Damping of concentration noise by a blend tank: limits and scaling

Model and dimensional analysis

Slurry passes at constant volumetric flow Q through a tank of constant volume V. The tank is perfectly mixed, so the outlet has the concentration of the contents, and the oxidiser is neither formed nor consumed in it. Let x(t) and y(t) be the deviations of the inlet and outlet oxidiser concentrations from their common mean c₀. The oxidiser balance is

τ dy/dt + y = x,   τ = V/Q,   (1)

where τ is the residence time. The inlet noise is stationary, with variance σ², correlation time t_c and autocovariance

⟨x(t)x(t + s)⟩ = σ² exp(−|s|/t_c).   (2)

Angle brackets denote ensemble averages. The tank is taken to have run long enough for y to be stationary too, with variance σ_y².

Because (1) is linear, σ_y is proportional to σ, and concentration can be counted as an independent dimension. The five quantities σ_y, σ, V, Q and t_c then involve three dimensions (concentration, volume and time) and form two dimensionless groups:

G = σ_y²/σ²,   r = τ/t_c = V/(Q t_c).

Hence G is a function of r, the tank volume divided by the volume that enters in one correlation time.

The variance ratio

The stationary solution of (1) is a weighted average of the past input,

y(t) = (1/τ) ∫₀^∞ exp(−u/τ) x(t − u) du.   (3)

Squaring and averaging with (2) gives

G = (1/τ²) ∫₀^∞ ∫₀^∞ exp[−(u + v)/τ − |u − v|/t_c] du dv.

The regions u > v and u < v contribute equally. In the first put u = v + w. The integral over v is then τ/2 and that over w is τt_c/(τ + t_c), so

G = t_c/(t_c + V/Q) = 1/(1 + r).   (4)

A tank of any positive volume lowers the variance. The variance is halved at r = 1 and the standard deviation at r = 3. To reach a prescribed ratio g = σ_y/σ < 1, the volume must be

V = Q t_c (1/g² − 1).   (5)

Small and large regimes

Equation (4) can be rearranged in two ways, each with its remainder displayed:

G = 1 − r + r²/(1 + r),
G = 1/r − 1/r² + 1/[r²(1 + r)].   (6)

For r ≪ 1 the tank transmits most of the noise: G ≈ 1 − r and σ_y/σ ≈ 1 − r/2. For r ≫ 1, G ≈ (1/r)(1 − 1/r) and σ_y/σ ≈ [1 − 1/(2r)]/√r, so to leading order each further halving of σ_y takes four times the volume.

Dividing the two-term forms of G by (4) gives 1 − r² and 1 − 1/r². The first is therefore within 1 % of G for r < 1/10, and the second for r > 10. The leading asymptotes, 1 and 1/r, cross at r = 1. The crossover is smooth: the slope d ln G/d ln r = −r/(1 + r) runs from 0 to −1 and equals −1/2 there.

Varying one parameter with the other two fixed gives the following regimes.

Volume: the crossover is at V* = Q t_c. For V ≪ V*, G ≈ 1 − V/V*. For V ≫ V*, G ≈ (V*/V)(1 − V*/V).

Flow: the crossover is at Q* = V/t_c. For Q ≪ Q*, G ≈ (Q/Q*)(1 − Q/Q*). For Q ≫ Q*, G ≈ 1 − Q*/Q.

Correlation time: the crossover is at t_c = τ. For t_c ≪ τ, G ≈ (t_c/τ)(1 − t_c/τ). For t_c ≫ τ, G ≈ 1 − τ/t_c, so a slow drift passes with little damping.

The scaling of σ_y itself depends on what is held fixed at the inlet. At fixed σ, lowering the flow lowers σ_y. If instead the amount of oxidiser dosed per unit time has a fixed standard deviation σ_j, then σ = σ_j/Q and

σ_y² = σ_j² t_c/[Q(V + Q t_c)].

This variance rises as the flow is lowered, scaling as 1/Q² for Q ≫ Q* and as 1/Q for Q ≪ Q*.

Memory of the outlet

Let C(s) = ⟨y(t)y(t + s)⟩ for s ≥ 0. Equations (2) and (3) give ⟨y(t)x(t + s)⟩ = σ²G exp(−s/t_c). Writing (1) at time t + s, multiplying by y(t) and averaging yields

τ dC/ds + C = σ²G exp(−s/t_c),   C(0) = σ²G,

with the solution

C(s) = σ²G [τ exp(−s/τ) − t_c exp(−s/t_c)]/(τ − t_c).   (7)

Here and below the case τ = t_c is understood as a limit. The outlet correlation time, defined as the integral of C(s)/C(0) over s ≥ 0, is τ + t_c. Its product with the outlet variance is σ²t_c, the same as at the inlet. The tank thus lengthens the correlation time by the factor 1 + r by which it divides the variance.

Averaging over a polishing step

Suppose that the removal rate follows the concentration instantly and linearly. The error in the thickness removed during a step of duration T is then proportional to the mean of y over that step. This mean has the variance (2/T²) ∫₀^T (T − s) C(s) ds. Under this operation an exponential exp(−s/a) becomes f(T/a), where

f(z) = 2(z − 1 + exp(−z))/z².

For small z, f = 1 − z/3 + z²/12 − …. For large z, f = 2/z − 2/z² up to an exponentially small term.

Without the tank the step mean has the variance σ²f(T/t_c). The ratio of the variances with and without the tank follows from (7):

H = G [τ f(T/τ) − t_c f(T/t_c)]/[(τ − t_c) f(T/t_c)].   (8)

The step duration adds a dimensionless group, and (8) has three regimes.

Short steps, T ≪ t_c and T ≪ τ. The terms linear in T cancel in the numerator, and the denominator supplies the correction:

H ≈ G [1 + T/(3t_c)].

Intermediate steps, t_c ≪ T ≪ τ. To first order in t_c/T and T/τ, the variance with the tank is σ²(t_c/τ)[1 − T/(3τ)] and that without it is 2σ²(t_c/T)(1 − t_c/T). Their ratio is

H ≈ [T/(2τ)] [1 + t_c/T − T/(3τ)].   (9)

Long steps, T ≫ t_c and T ≫ τ. The variance with the tank becomes 2σ²(t_c/T){1 − (τ² + τt_c + t_c²)/[(τ + t_c)T]}. Dividing by the variance without it gives

H ≈ 1 − τ²/[(τ + t_c)T].

For r ≫ 1 the leading forms are therefore t_c/τ, T/(2τ) and 1, with crossovers at T = 2t_c and T = 2τ. In the intermediate regime the benefit of the tank is set by the step duration, and t_c drops out at leading order. For long steps H tends to 1, and the tank's benefit to the removed thickness vanishes.

Oxidiser dosing for a tungsten slurry

Take V = 50 L and t_c = 30 s. The model assumes a flow Q = 2 L/min and a relative inlet scatter σ/c₀ = 5 %; the results below belong to this model.

The residence time is τ = 1500 s and r = 50, which lies in the large-r regime. Equation (4) gives G = 0.0196, against 0.0200 from the leading asymptote. The standard deviation falls by a factor of 7.14, to 0.700 % of c₀. The crossover r = 1 would be reached by shrinking the tank to 1 L, by raising the flow to 100 L/min, or by lengthening t_c to 25 min.

At the same flow and correlation time, other volumes give:

V (L)     r     G     σ_y/σ
0.1     0.1     0.909     0.953
1.0     1.0     0.500     0.707
3.0     3.0     0.250     0.500
10.0     10.0     0.0909     0.302
200.0     200.0     0.00498     0.0705

By (5), an outlet scatter of 0.5 % of c₀ requires 99 L.

Return to the 50 L tank. Assume a step of T = 120 s, and assume that the relative change in removal rate is 0.5 times the relative change in concentration. The step lies between the crossovers at 60 s and 3000 s. Equation (8) gives H = 0.0512, and the expansion (9) gives 0.0489. The relative standard deviation of the removed thickness is 1.54 % without the tank and 0.348 % with it. This improvement, a factor of 4.42, is smaller than the factor of 7.14 for the instantaneous concentration, because the step itself averages the rapidly varying inlet noise more strongly than the outlet noise, whose correlation time is 1530 s.

How long can a step be before the tank stops helping? The plot shows H from (8) against T, together with its three leading forms, at fixed τ = 1500 s and t_c = 30 s. Short steps get the full damping, H ≈ G = 0.0196; between the crossovers at 60 s and 3000 s the ratio rises roughly as T/(2τ), and for longer steps it approaches 1, so the benefit fades.

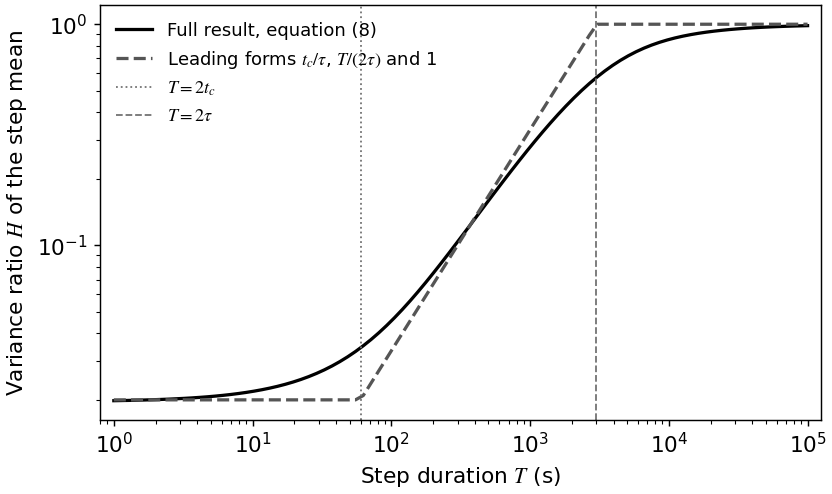

